# Margin notes on the two-electron atom at large dimension

Two electrons move about a fixed point nucleus of charge $Z$ in $D\ge 3$ dimensions. In atomic units (lengths in bohr, energies in hartree) the nonrelativistic Hamiltonian is

$$H=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right)-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} .$$

The interaction is defined to be $1/r$ in every dimension. We write $\theta$ for the angle between the two position vectors, set $\lambda=1/Z$ and $\kappa=(D-1)/2$, and assume $Z>\sqrt2$. The ground state of such a Schrödinger operator is positive and nondegenerate. It is therefore invariant under rotations and under exchange of the positions, and at $D=3$ it belongs to the spin singlet.

The statement to be built reads: *as $D\to\infty$ the electrons freeze at $r_1=r_2$ and at a fixed angle, with*

$$\cos\theta_\infty=-\frac{\lambda\left(\lambda+\sqrt{\lambda^2+128}\right)}{64},\qquad E_\infty(D)=-\frac{Z^2}{(D-1)^2}\left(2\sin\theta_\infty-\lambda\cos\frac{\theta_\infty}{2}\right)^2 , \tag{1}$$

*and the energy is then evaluated at $D=3$.* Here $E_\infty(D)$ is the leading term of the ground-state energy $E(D)$, in the sense that their ratio tends to 1 at fixed $Z$.

## 1. Beside the denominator $(D-1)^2$

**Problem.** Find the ground state of a single electron bound to the nucleus in $D$ dimensions. Read off the scales of length and energy, and the relative width of the radial distribution.

**Solution.** On a function of $r$ alone the Laplacian is $\partial_r^2+(D-1)r^{-1}\partial_r$. For $\psi=e^{-ar}$ this gives

$$\left(-\tfrac12\nabla^2-\frac Zr\right)\psi=\left(-\frac{a^2}{2}+\frac{\kappa a-Z}{r}\right)\psi .$$

The choice $a=Z/\kappa$ removes the $1/r$ term. The resulting eigenfunction has no node, so it is the ground state, with energy

$$E_{\rm one}=-\frac{Z^2}{2\kappa^2}=-\frac{2Z^2}{(D-1)^2}. \tag{2}$$

The radial probability density is proportional to $r^{D-1}e^{-2Zr/\kappa}$ and peaks at $r=\kappa^2/Z$. It is a gamma distribution of shape parameter $D$, whose standard deviation divided by its mean is $1/\sqrt D$. The atom thus grows as $D^2$ while its relative width shrinks. To obtain a finite limit we shall measure lengths in units of $\kappa^2/Z$ and energies in units of $Z^2/\kappa^2$.

## 2. Beside "as $D\to\infty$"

**Problem.** Reduce the two-electron equation to the variables $r_1,r_2,\theta$, remove the first derivatives, and apply the scales of Problem 1. Which terms keep a finite coefficient as $D$ grows?

**Solution.** A rotation-invariant state $\Psi$ depends on these three variables. Taking the polar axis for electron 1 along the position of electron 2, and conversely, gives

$$\nabla_i^2=\frac{1}{r_i^{D-1}}\,\partial_{r_i}\,r_i^{D-1}\,\partial_{r_i}+\frac{1}{r_i^2\sin^{D-2}\theta}\,\partial_\theta\,\sin^{D-2}\theta\;\partial_\theta .$$

The volume element is proportional to $J\,dr_1\,dr_2\,d\theta$, with $J=(r_1r_2)^{D-1}\sin^{D-2}\theta$. Put $\Psi=\Phi/\sqrt J$, so that $\Phi^2$ is the probability density in the three variables. For each variable use the identity

$$\frac1\chi\left[\chi^2\left(\frac\Phi\chi\right)'\right]'=\Phi''-\frac{\chi''}{\chi}\,\Phi .$$

The radial factor $\chi=r^{\kappa}$ and the angular factor $\chi=\sin^{(D-2)/2}\theta$ give, respectively,

$$\frac{\chi''}{\chi}=\frac{(D-1)(D-3)}{4r^2},\qquad \frac{\chi''}{\chi}=\frac{(D-2)(D-4)}{4\sin^2\theta}-\frac{(D-2)^2}{4}.$$

Since $(D-1)(D-3)-(D-2)^2=-1$, the two combine into the centrifugal potential

$$\frac18\left(\frac1{r_1^2}+\frac1{r_2^2}\right)\left[\frac{(D-2)(D-4)}{\sin^2\theta}-1\right].$$

Now set $r_i=\kappa^2\rho_i/Z$ and $E=Z^2\varepsilon_D/\kappa^2$. The equation becomes

$$\left[\frac{T}{\kappa^2}+B\,U+V\right]\Phi=\varepsilon_D\Phi,\qquad B=\frac{(D-2)(D-4)-\sin^2\theta}{(D-1)^2}, \tag{3}$$

where

$$T=-\frac12\left[\partial_{\rho_1}^2+\partial_{\rho_2}^2+\left(\frac1{\rho_1^2}+\frac1{\rho_2^2}\right)\partial_\theta^2\right],$$

$$U=\frac{1}{2\sin^2\theta}\left(\frac1{\rho_1^2}+\frac1{\rho_2^2}\right),\qquad V=-\frac1{\rho_1}-\frac1{\rho_2}+\frac{\lambda}{\rho_{12}},$$

and $\rho_{12}^2=\rho_1^2+\rho_2^2-2\rho_1\rho_2\cos\theta$.

As $D\to\infty$ the coefficient of $T$ vanishes and $B\to1$. What remains is the function

$$W=U+V .$$

The term $U$ is the part of the kinetic energy that survives, and it prevents collapse onto the nucleus. Its factor $1/\sin^2\theta$ comes from the volume element and is smallest for perpendicular position vectors.

## 3. Beside "$r_1=r_2$"

**Problem.** Exchange symmetry of $W$ would also permit a pair of minima with unequal radii. Show that for $Z>\sqrt2$ the global minimum has $\rho_1=\rho_2$ and $\theta\ge\pi/2$.

**Solution.** Separate size from shape by writing

$$\frac1{\rho_1}=u\cos\alpha,\qquad \frac1{\rho_2}=u\sin\alpha,\qquad t=\sin2\alpha,\qquad c=\cos\theta,$$

with $u>0$ and $0\le\alpha\le\pi/2$. Equal radii correspond to $t=1$, and one electron at infinity to $t=0$. Because $\cos\alpha+\sin\alpha=\sqrt{1+t}$ and $1/\rho_{12}=ut/(2\sqrt{1-tc})$,

$$W=\frac{u^2}{2\sin^2\theta}-u\,g,\qquad g=\sqrt{1+t}-\frac{\lambda t}{2\sqrt{1-tc}} . \tag{4}$$

At fixed $u$ and $\sin\theta$, lowering $W$ means raising $g$. If $c>0$, the replacement $\theta\to\pi-\theta$ preserves $\sin\theta$ and raises $g$ for every $t>0$. The search can therefore be confined to $c\le0$.

In that region $x=-tc$ is nonnegative, and

$$\frac{\partial g}{\partial t}=\frac1{2\sqrt{1+t}}-\frac\lambda2\,\frac{1+x/2}{(1+x)^{3/2}}\;\ge\;\frac12\left(\frac1{\sqrt2}-\lambda\right).$$

The inequality uses $t\le1$ and $1+x/2\le(1+x)^{3/2}$. For $\lambda<1/\sqrt2$ the right side is positive, so $g$ is greatest at $t=1$. The premise $Z>\sqrt2$ is thus sufficient for equal radii.

## 4. Beside the square root $\sqrt{\lambda^2+128}$

**Problem.** Minimize $W$ over the common radius $\rho$ and the angle. Then test whether equal radii still give the lowest value at $Z=1$.

**Solution.** With $s=\sin(\theta/2)$ the separation is $\rho_{12}=2\rho s$, so

$$W=\frac1{\rho^2\sin^2\theta}-\frac A\rho,\qquad A=2-\frac{\lambda}{2s}.$$

For $\theta\ge\pi/2$ we have $s\ge1/\sqrt2$, hence $A>0$. The quadratic in $1/\rho$ is least at $\rho=2/(A\sin^2\theta)$, where

$$W=-\tfrac14A^2\sin^2\theta=-\tfrac14f^2,\qquad f(\theta)=2\sin\theta-\lambda\cos\frac\theta2 .$$

The last form follows from $\sin\theta=2s\cos(\theta/2)$. It remains to maximize the positive function $f$, whose derivative is

$$f'=2\cos\theta+\tfrac12\lambda s=2-4s^2+\tfrac12\lambda s .$$

This is positive at $\theta=\pi/2$ and negative at $\theta=\pi$. The maximum lies at the single positive root of $8s^2-\lambda s-4=0$:

$$s=\frac{\lambda+\sqrt{\lambda^2+128}}{16},\qquad c_\infty\equiv\cos\theta_\infty=-\frac{\lambda s}{4}.$$

This is the angle in (1). Its cosine is negative: the repulsion opens the angle beyond the right angle that $U$ favors.

Substituting $\lambda=-4c_\infty/s$ and $s^2=(1-c_\infty)/2$ gives $A=2(1+c_\infty)/(1-c_\infty)$. The radius and the minimum value are then

$$\rho_\infty=\frac1{(1+c_\infty)^2},\qquad \varepsilon_\infty=-\tfrac14f(\theta_\infty)^2=-\frac{(1+c_\infty)^3}{1-c_\infty}. \tag{5}$$

At $Z=1$, outside our premise, (5) gives the value −0.440. The configuration $\rho_1=1$, $\theta=\pi/2$, $\rho_2\to\infty$ has the lower value $W=-1/2$. Some restriction on $Z$ is therefore necessary for (5) to be the global minimum.

## 5. Beside "the electrons freeze"

**Problem.** The operator $T$ is unbounded, so a small coefficient does not by itself justify dropping it. Prove that $\varepsilon_D\to\varepsilon_\infty$ and that the probability concentrates at the minimum of $W$.

**Solution.** For a lower bound take $D\ge5$. Integration by parts, with $\Phi$ vanishing at the boundaries, gives $\langle T\rangle\ge0$. Also

$$B\ge b=\frac{(D-2)(D-4)-1}{(D-1)^2}>0 .$$

Since $U$ and $V$ are homogeneous in the radii, of degrees $-2$ and $-1$,

$$bU+V=\frac1b\,W\!\left(\frac{\rho_1}{b},\frac{\rho_2}{b},\theta\right)\ge\frac{\varepsilon_\infty}{b}.$$

Equation (3) then gives $\varepsilon_D\ge\varepsilon_\infty/b$, where $b=1+O(1/D)$.

For an upper bound use the variational principle with a smooth normalized bump centered on the minimum, of width $\kappa^{-1/2}$ in each variable. The expectation of $T/\kappa^2$ is of order $\kappa/\kappa^2=1/\kappa$. That of $W$ exceeds $\varepsilon_\infty$ by the order of the squared width, again $1/\kappa$, and $B-1$ is of that order too. The two bounds together give

$$\varepsilon_D=\varepsilon_\infty+O(1/D).$$

Multiplying $\varepsilon_\infty=-f^2/4$ by the energy unit $4Z^2/(D-1)^2$ yields the energy in (1).

The same bounds force the ground-state mean of the nonnegative quantity $W(\rho_1/b,\rho_2/b,\theta)-\varepsilon_\infty$ to zero. By Markov's inequality, the probability that it exceeds any fixed positive amount vanishes. In (4) we have $g\le\sqrt2$, so values of $W$ near the negative number $\varepsilon_\infty$ keep $u$ and $\theta$ away from the ends of their ranges. Problems 3 and 4 then confine such values to a neighborhood of the minimum.

Freezing thus means that $\rho_1$, $\rho_2$ and $\theta$ become sharp. The state remains rotation invariant, so the triangle formed by the nucleus and the electrons has a fixed shape and a uniformly distributed orientation.

## 6. Beside "evaluated at $D=3$"

**Problem.** The limit leaves the prefactor open, since $D^2$ could replace $(D-1)^2$ in (1) without changing it. Justify the choice, and compare $E_\infty(3)$ at large $Z$ with a variational bound in three dimensions.

**Solution.** With the repulsion switched off, $\theta_\infty=\pi/2$ and (1) becomes $-4Z^2/(D-1)^2$. This is twice the energy (2), as it must be for independent electrons in every $D$. Requiring that agreement fixes the prefactor; the replacement by $D^2$ would multiply the three-dimensional value by $4/9$.

At $D=3$ we have $\kappa=1$, so the estimate is $E_\infty(3)=Z^2\varepsilon_\infty$. Expanding the angle and (5) gives

$$c_\infty=-\frac{\lambda}{4\sqrt2}-\frac{\lambda^2}{64}+O(\lambda^3),\qquad \varepsilon_\infty=-1-4c_\infty-7c_\infty^2+O(c_\infty^3),$$

and hence

$$E_\infty(3)=-Z^2+\frac{Z}{\sqrt2}-\frac5{32}+O(1/Z). \tag{6}$$

For the bound take the three-dimensional trial function $e^{-\zeta(r_1+r_2)}$. Each electron contributes kinetic energy $\zeta^2/2$ and nuclear attraction $-Z\zeta$. By Gauss's law, one electron's cloud gives the other the potential energy $[1-(1+\zeta r)e^{-2\zeta r}]/r$. Averaging this with the radial density $4\zeta^3r^2e^{-2\zeta r}$ gives $5\zeta/8$. The total, $\zeta^2-2Z\zeta+5\zeta/8$, is least at $\zeta=Z-5/16$. Dropping the positive repulsion supplies a lower bound, so

$$-Z^2\le E(3)\le E_{\rm var}=-\left(Z-\frac5{16}\right)^2 . \tag{7}$$

By (6) and (7), the relative error of $E_\infty(3)$ is $O(1/Z)$. The term linear in $Z$, however, has the coefficient $1/\sqrt2$ in (6) and the smaller coefficient $5/8$ in $E_{\rm var}$. At large $Z$ the estimate therefore lies above the ground-state energy by an amount that grows linearly with $Z$.

## 7. The ground state of C⁴⁺

**Problem.** For $Z=6$, find the frozen geometry, the energy at $D=3$ and the energy needed to remove one electron. Find how much energy the opening of the angle gains, and use (7) to bound the error from below.

**Solution.** The charge satisfies $Z>\sqrt2$, so (1) and (5) describe the global minimum, with $\lambda=1/6$. At $D=3$ the unit of length is $1/Z$ bohr.

| Quantity | Formula | Value |
|---|---|---|
| Cosine of the angle | $c_\infty$ from (1) | −0.02990 |
| Angle | $\theta_\infty$ | 91.71° |
| Scaled radius | $(1+c_\infty)^{-2}$ | 1.0626 |
| Distance from the nucleus | $\rho_\infty/Z$ | 0.1771 bohr |
| Electron separation | $2\rho_\infty\sin(\theta_\infty/2)/Z$ | 0.2542 bohr |
| Scaled energy | $\varepsilon_\infty$ from (5) | -0.88645 |

The repulsion moves each electron outward by 6.3 percent from the one-electron peak radius $1/Z$. The total energy $E_\infty(3)$ is

**-31.912 hartree, or -868.4 eV.**

By (2), the remaining ion C⁵⁺ has energy $-Z^2/2$. The estimated ionization energy, $-Z^2/2-E_\infty(3)$, is 13.912 hartree, or 378.6 eV.

Holding the angle at $\pi/2$ while optimizing the radius gives $f=2-\lambda/\sqrt2$. The energy is then $-\left(Z-1/(2\sqrt2)\right)^2$, which is -31.882 hartree. Opening the angle gains 0.030 hartree.

The bound $E_{\rm var}$ is -32.348 hartree and lies below the large-$D$ estimate. The ionization energy of the Hamiltonian $H$ is consequently at least $-Z^2/2-E_{\rm var}$, which is 390.4 eV. For C⁴⁺ the frozen configuration evaluated at $D=3$ underbinds by at least 0.435 hartree, or at least 1.3 percent of the magnitude of the ground-state energy.

Does the frozen configuration underbind at other charges too? The plot shows $E_\infty(3)$, the energy with the angle held at $\pi/2$, and $E_{\rm var}$, each divided by $Z^2$, over the range $\lambda<1/\sqrt2$ of our premise, with C⁴⁺ marked at $Z=6$. All three tend to $-1$ as the repulsion vanishes, but the two large-$D$ curves start with slope $1/\sqrt2$ and the bound with slope $5/8$, and nowhere in this range does opening the angle gain enough to bring the estimate down to the bound.

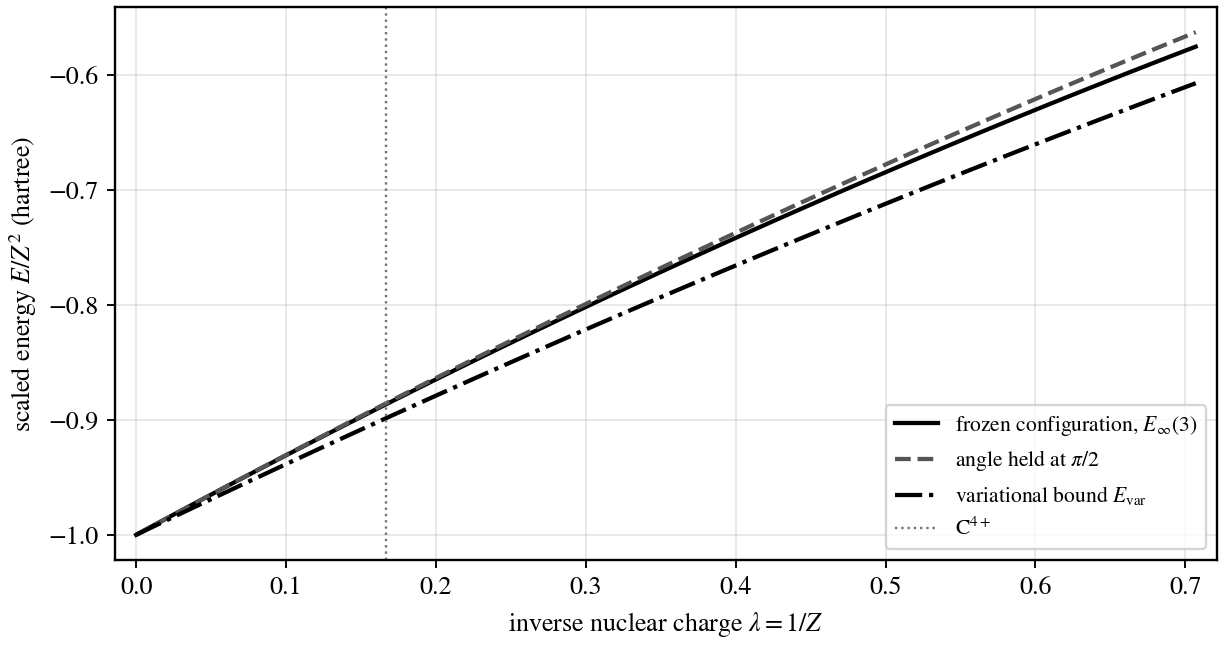

